## A wrong attempt

**Lecturer:** The cost estimate on your sheet is wrong. It charges the fifth power of second-order Møller–Plesset theory (MP2) to the energy summation. Let us fix the conventions and then follow it to its wrong answer.

**Student:** I take a closed-shell molecule with real canonical Hartree–Fock orbitals, expanded with coefficients $C_{\mu p}$ in $N$ real, linearly independent basis functions $\chi_\mu$. There are $O$ doubly occupied orbitals $i,j$, all correlated, and $V=N-O$ virtual orbitals $a,b$, whose energies $\varepsilon$ lie above the occupied ones. In atomic units the integrals over basis functions are

$$(\mu\nu|\lambda\sigma)=\iint\frac{\chi_\mu(\mathbf r_1)\chi_\nu(\mathbf r_1)\,\chi_\lambda(\mathbf r_2)\chi_\sigma(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .$$

The integrals over orbitals follow from the four-index transformation

$$(ia|jb)=\sum_{\mu\nu\lambda\sigma}C_{\mu i}C_{\nu a}C_{\lambda j}C_{\sigma b}\,(\mu\nu|\lambda\sigma),\tag{1}$$

and the closed-shell MP2 correlation energy is

$$E^{(2)}=\sum_{ijab}\frac{(ia|jb)\,[\,2(ia|jb)-(ib|ja)\,]}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}.\tag{2}$$

**Lecturer:** We count each multiplication or division as one operation and leave additions and subtractions uncounted. The basis-function integrals, coefficients and orbital energies are supplied at no charge. All arrays are dense, so no element is skipped for symmetry or smallness.

We also distinguish two ways of growing. Growth in *size* multiplies $O$, $V$ and $N$ by a common factor $s$. Growth in *basis* raises $N$ at fixed $O$.

**Student:** My example is water, with 10 electrons and therefore $O$ = 5. For the basis I assume a model ladder labelled by a cardinal number $X$. Oxygen carries $X+1-l$ shells of each angular momentum $l=0,\dots,X$, and each hydrogen carries $X-l$ shells for $l=0,\dots,X-1$. With $2l+1$ functions in a shell, the sums over $l$ give

$$N=\frac{(X+1)(X+2)(2X+3)}{6}+2\cdot\frac{X(X+1)(2X+1)}{6}.\tag{3}$$

From double zeta ($X=2$) to quintuple zeta ($X=5$), this model has $N$ = 24, 58, 115 and 201. Here is my argument, with your verdict on top.

> **Wrong attempt**
>
> **Line 1.** There are $N^4$ basis-function integrals and $O^2V^2$ orbital integrals. Both numbers grow as $s^4$.
>
> **Line 2.** The cost of MP2 grows as $s^5$.
>
> **Line 3.** Preparing the integrals is therefore a fourth-power overhead, and the fifth power belongs to the energy sum, which must spend a pass over the $N$ basis functions on each of its $O^2V^2$ terms.
>
> **Line 4.** Dropping the overhead, the cost is $W_{\rm wrong}=O^2V^2N$.
>
> **Wrong answer.** At fixed $O$, MP2 grows as $N^3$ for large $N$. For water the cost rises from 2.17 × 10⁵ operations at double zeta to 1.93 × 10⁸ at quintuple zeta, a factor of 891, and it is spent in Eq. (2).

## The symptom

**Student:** I still want to defend it. My formula is of fifth degree in $O$, $V$ and $N$, so it has the required growth in size.

**Lecturer:** Every product of five such factors has that growth, so this check cannot tell them apart. Try growth in basis. Your cost rises as $N^3$ while the list of input integrals rises as $N^4$. At quintuple zeta there are 1.63 × 10⁹ integrals on the right of Eq. (1), and you allow 1.93 × 10⁸ operations for the whole calculation. You cannot multiply each integral by a coefficient even once.

**Student:** Many of those integrals are equal. I can swap $\mu$ with $\nu$, swap $\lambda$ with $\sigma$, or swap the two pairs.

**Lecturer:** Grant yourself that saving for this one check. There are $P=N(N+1)/2$ unordered pairs, and hence

$$M=\frac{P(P+1)}{2}$$

unordered pairs of pairs. At quintuple zeta $M$ is 2.06 × 10⁸, which still exceeds your budget. For large $N$, $M$ approaches $N^4/8$ and the ratio $W_{\rm wrong}/M$ approaches $8O^2/N$, which tends to zero. A scheme that multiplies each of these integrals at least once cannot fit inside your count.

**Student:** Then I should have kept the overhead. I can put it back and leave the fifth power in the energy sum.

**Lecturer:** Count the energy sum itself. Suppose the orbital integrals are stored, and evaluate one term of Eq. (2).

**Student:** I multiply $(ia|jb)$ by 2 and subtract $(ib|ja)$. I multiply the result by $(ia|jb)$ and divide by the denominator. That makes three operations, so the whole sum costs

$$W_E=3\,O^2V^2.\tag{4}$$

**Lecturer:** Now double the size. Equation (4) grows by $2^4$, whereas your Line 3 requires $2^5$. Equation (2) has four summation indices, and none of them labels a basis function. The pass over $N$ that you charged to it does not occur there.

## The faulty line

**Student:** Line 1 is just counting, and you accept Line 2. How can Line 3 fail if both are true?

**Lecturer:** Line 1 counts the numbers in an array. Line 3 treats that as the work of producing them. If each element of an array is a sum of $N$ products, the work is $N$ times the number of elements. An array with $s^4$ elements can therefore cost $s^5$ operations.

Line 3 is the faulty line. It declares the transformation to be of fourth power without counting it, and then invents a fifth loop in the energy sum to satisfy Line 2. To mend it we must count Eq. (1), and that will also prove Line 2.

## The mended derivation

**Student:** Counting Eq. (1) does not give a fifth power either. There are $O^2V^2$ integrals, each a sum of $N^4$ terms with four multiplications in a term. That is

$$W_{\rm direct}=4\,O^2V^2N^4,$$

which grows as $s^8$.

**Lecturer:** That evaluation repeats work. The sum over $\mu$ involves $C_{\mu i}$ and the integral, and it does not depend on $a$, $j$ or $b$. Do it once and store the result. Each coefficient carries a single basis index, so the distributive law lets us treat all four sums this way. Taking the occupied indices first gives four quarter transformations:

$$(i\nu|\lambda\sigma)=\sum_\mu C_{\mu i}\,(\mu\nu|\lambda\sigma),\tag{5}$$

$$(i\nu|j\sigma)=\sum_\lambda C_{\lambda j}\,(i\nu|\lambda\sigma),\tag{6}$$

$$(ia|j\sigma)=\sum_\nu C_{\nu a}\,(i\nu|j\sigma),\tag{7}$$

$$(ia|jb)=\sum_\sigma C_{\sigma b}\,(ia|j\sigma).\tag{8}$$

Substituting each line into the next recovers Eq. (1). Every output element costs $N$ multiplications, so you can read off the counts.

**Student:** I multiply the size of each output array by $N$:

| Step | Output elements | Multiplications |
|---|---|---|
| Eq. (5) | $ON^3$ | $Q_1=ON^4$ |
| Eq. (6) | $O^2N^2$ | $Q_2=O^2N^3$ |
| Eq. (7) | $O^2VN$ | $Q_3=O^2VN^2$ |
| Eq. (8) | $O^2V^2$ | $Q_4=O^2V^2N$ |

The transformation and the complete calculation then cost

$$W_T=ON^4+O^2N^3+O^2VN^2+O^2V^2N,\qquad W=W_T+W_E.\tag{9}$$

For water at quintuple zeta, $W_T$ is 8.76 × 10⁹ operations, against 6.27 × 10¹⁵ for the direct sum.

**Lecturer:** Each term of $W_T$ has degree five, because each step has four free indices and one summed index. Under growth in size,

$$W\;\to\;s^5\,W_T+s^4\,W_E .$$

This proves Line 2 and places the fifth power in the transformation.

Under growth in basis, put $V=N-O$. Then $Q_1$ is quartic in $N$, the other three quarters are cubic, and $W_E$ is quadratic. Hence $W/(ON^4)\to1$, and MP2 grows as the fourth power of the basis at fixed $O$.

**Student:** But $Q_4$ is my formula. Suppose I move Eq. (8) inside the energy loop. For each pair $i,j$ I build the block of integrals over all $a,b$, add its contribution to the energy and discard it. That loop costs $O^2V^2(N+3)$, so the energy loop is of fifth power after all.

**Lecturer:** You have put two tasks into one loop, and their counts are unchanged. The $N$ pays for Eq. (8), and the 3 pays for Eq. (2). To separate them, keep the integrals and evaluate the sum again with different denominators. The second evaluation costs $3O^2V^2$.

Your combined loop also needs $(ia|j\sigma)$ as input, so Eqs. (5) to (7) must still be paid for. The successive ratios are

$$\frac{Q_2}{Q_1}=\frac ON,\qquad \frac{Q_3}{Q_2}=\frac{Q_4}{Q_3}=\frac VN .$$

All are below one. You kept the smallest of the four quarters and gave it the name of another step.

**Student:** Perhaps the first quarter is large because you chose a poor order.

**Lecturer:** Let the four new indices have ranges $d_1,d_2,d_3,d_4$, in the order in which they are transformed. The same counting gives

$$d_1N^4+d_1d_2N^3+d_1d_2d_3N^2+d_1d_2d_3d_4N .$$

Exchanging $d_k$ with $d_{k+1}$ changes the $k$th term and leaves the others alone. That term is smaller when the smaller range comes first, so ascending order minimises the sum. In all four of your bases $O<V$, and the occupied indices should go first. Taking both virtual indices first would cost $VN^4+V^2N^3+OV^2N^2+O^2V^2N$, which at quintuple zeta is 73.1 times $W_T$.

## The size of the error

**Student:** My estimate still has the right exponent in size. Could it be off by just a modest constant?

**Lecturer:** Divide Eq. (9) by your formula, and write $f=O/N$ for the occupied fraction, so that $V/N=1-f$:

$$\frac{W}{W_{\rm wrong}}=\frac{1}{f(1-f)^2}+\frac{1}{(1-f)^2}+\frac{1}{1-f}+1+\frac3N .\tag{10}$$

The five terms are the four quarters and the energy sum. Since $0<f<1$, the ratio exceeds 4. Under growth in size $f$ is fixed and the ratio tends to a constant, which is why your exponent looked right. Under growth in basis $f$ tends to zero, and the first term makes the ratio grow as $N/O$ without bound.

For water in your model ladder the counts are these:

| $X$ | $N$ | $V$ | $W_{\rm wrong}$ | $W_E$ | $W_T$ | $W/W_{\rm wrong}$ | $W_E/W$ in % |
|---|---|---|---|---|---|---|---|
| 2 | 24 | 19 | 2.17 × 10⁵ | 27075 | 2.49 × 10⁶ | 11.6 | 1.07 |
| 3 | 58 | 53 | 4.07 × 10⁶ | 2.11 × 10⁵ | 7.00 × 10⁷ | 17.2 | 0.300 |
| 4 | 115 | 110 | 3.48 × 10⁷ | 9.08 × 10⁵ | 9.84 × 10⁸ | 28.3 | 0.0922 |
| 5 | 201 | 196 | 1.93 × 10⁸ | 2.88 × 10⁶ | 8.76 × 10⁹ | 45.4 | 0.0329 |

**Student:** So I made two errors in opposite directions. I overcharged the energy sum by the factor $N/3$, which runs from 8 to 67. I undercharged the whole calculation by a factor that runs from 11.6 to 45.4. Could I repair the prediction by calibrating it on the double-zeta count?

**Lecturer:** Calibration removes a constant factor, and Eq. (10) changes along the ladder. From double to quintuple zeta the cost rises by a factor of 3470, where you predicted 891. Your calibrated prediction would still be too low by a factor of 3.90.

Your attribution also misjudges what can be saved. Making the energy sum free of charge would remove 1.07% of the operations at double zeta and 0.0329% at quintuple zeta.

**Student:** One objection remains. The basis grows by a factor of 8.38, and the fourth power of that is 4920. Your own factor of 3470 falls short of it.

**Lecturer:** The fourth power is the limit for large $N$. For a finite range, define the effective exponent

$$p=\frac{\ln(W_5/W_2)}{\ln(N_5/N_2)},$$

where the subscripts give $X$. Let $\eta=Q_1/W$ be the share of the first quarter. Then $W=ON^4/\eta$, and

$$p=4-\frac{\ln(\eta_5/\eta_2)}{\ln(N_5/N_2)} .$$

The share rises from 65.8% to 93.2%, so $p$ = 3.84, below 4. The same definition gives 3.20 for your formula and 2.20 for the energy sum, whose limits are 3 and 2.

The plot below shows the counts against $N$ at fixed $O$ = 5 on logarithmic axes, where these exponents are the mean slopes between double and quintuple zeta; the points mark your four bases. The total $W$ closes in on the first quarter $Q_1=ON^4$ as the basis grows. Your $W_{\rm wrong}$ falls ever further behind it, and the energy sum $W_E$ lies lower and rises more slowly still.

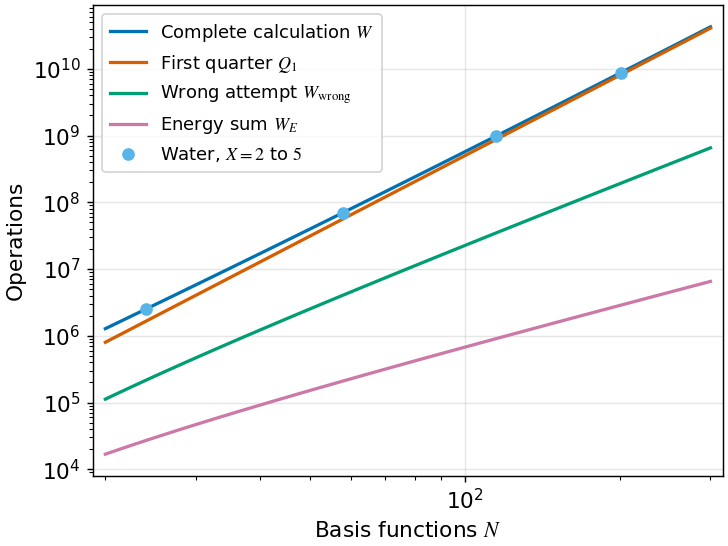

**Student:** Then I replace Lines 3 and 4. With dense arrays and the basis-function integrals supplied, the four quarter transformations cost $ON^4+O^2N^3+O^2VN^2+O^2V^2N$ multiplications, and the energy sum adds $O^2V^2$ terms of three operations each. The transformation makes MP2 grow as the fifth power of the size, and its first quarter makes it grow as the fourth power of the basis at fixed $O$.